# What limits the line-force estimate near a film edge

A 100 nm oxide film under compression ends at a long straight edge on (001) silicon. Its unbalanced force per unit length, $F$, pushes on the silicon surface. If $F$ acts on a single line and the silicon is isotropic, the surface stress at distance $x$ on the bare side is $|\sigma_{xx}|=2F/(\pi x)$. Three idealisations are hidden here, and the lengths they leave out decide the slopes below, calculated from elasticity with rough typical constants.

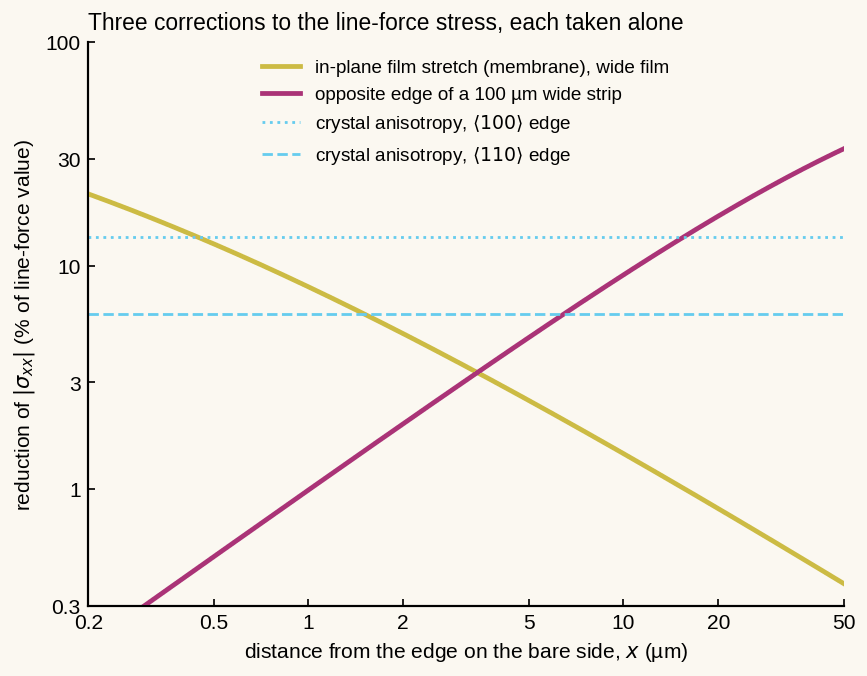

## No length, one length, another length

**Blue: no length.** Anisotropy changes the stiffness ratios of the half-space but gives it no ruler. The stress must still scale as $F/x$, so only the prefactor changes and the lines are flat. Their heights depend on the edge direction alone.

**Magenta: the strip width $W$.** The far edge carries an opposite force at distance $x+W$. The fractional loss is

$$1-\frac{1/x-1/(x+W)}{1/x}=\frac{x}{x+W}.$$

For $x\ll W$ this is $x/W$, a line of slope 1. It bends over at the right, where $x$ is no longer small against $W$.

**Yellow: the film's set-back $\delta$.** The film stretches with the silicon, so it hands over its force gradually, on average a distance $\delta$ behind the edge. Far away the loss is about $\delta/x$, which suggests slope $-1$. The curve is slightly shallower. Multiply its height by $x$: at 5 µm this gives $\delta\approx0.12$ µm, at 50 µm about 0.19 µm.

The growth comes from a slow tail. At distance $s$ under the film, the film force is still short by a fraction $\lambda/s$, with $\lambda\approx27$ nm set by film thickness and the modulus ratio. Summing this tail out to $s\sim x$ makes $\delta$ grow logarithmically, by $\lambda\ln 10\approx0.06$ µm per decade, as the two readings show.

## Which correction matters where

Yellow and magenta cross where $\delta/x\approx x/W$, that is, at $x\approx\sqrt{\delta W}$. Both are small there, and both lie below the blue lines. In this middle range the crystal, which has no length scale, is the largest of the three corrections. Follow the dashed line between its two crossings to find the range for a ⟨110⟩ edge; for a ⟨100⟩ edge the dotted line gives a much wider one.

Outside that range, geometry takes over: the film on the left, the far edge on the right. The far edge is negligible for $x\ll W/100$, where it costs well under 1%.

The left boundary is optimistic. The yellow curve omits shear through the film's thickness, which alone would cost roughly 8% at 1 µm, as much as the stretch drawn there. The two overlap, for a total of roughly 10 to 15%, so film deformation stays dominant somewhat farther out than the yellow crossings indicate.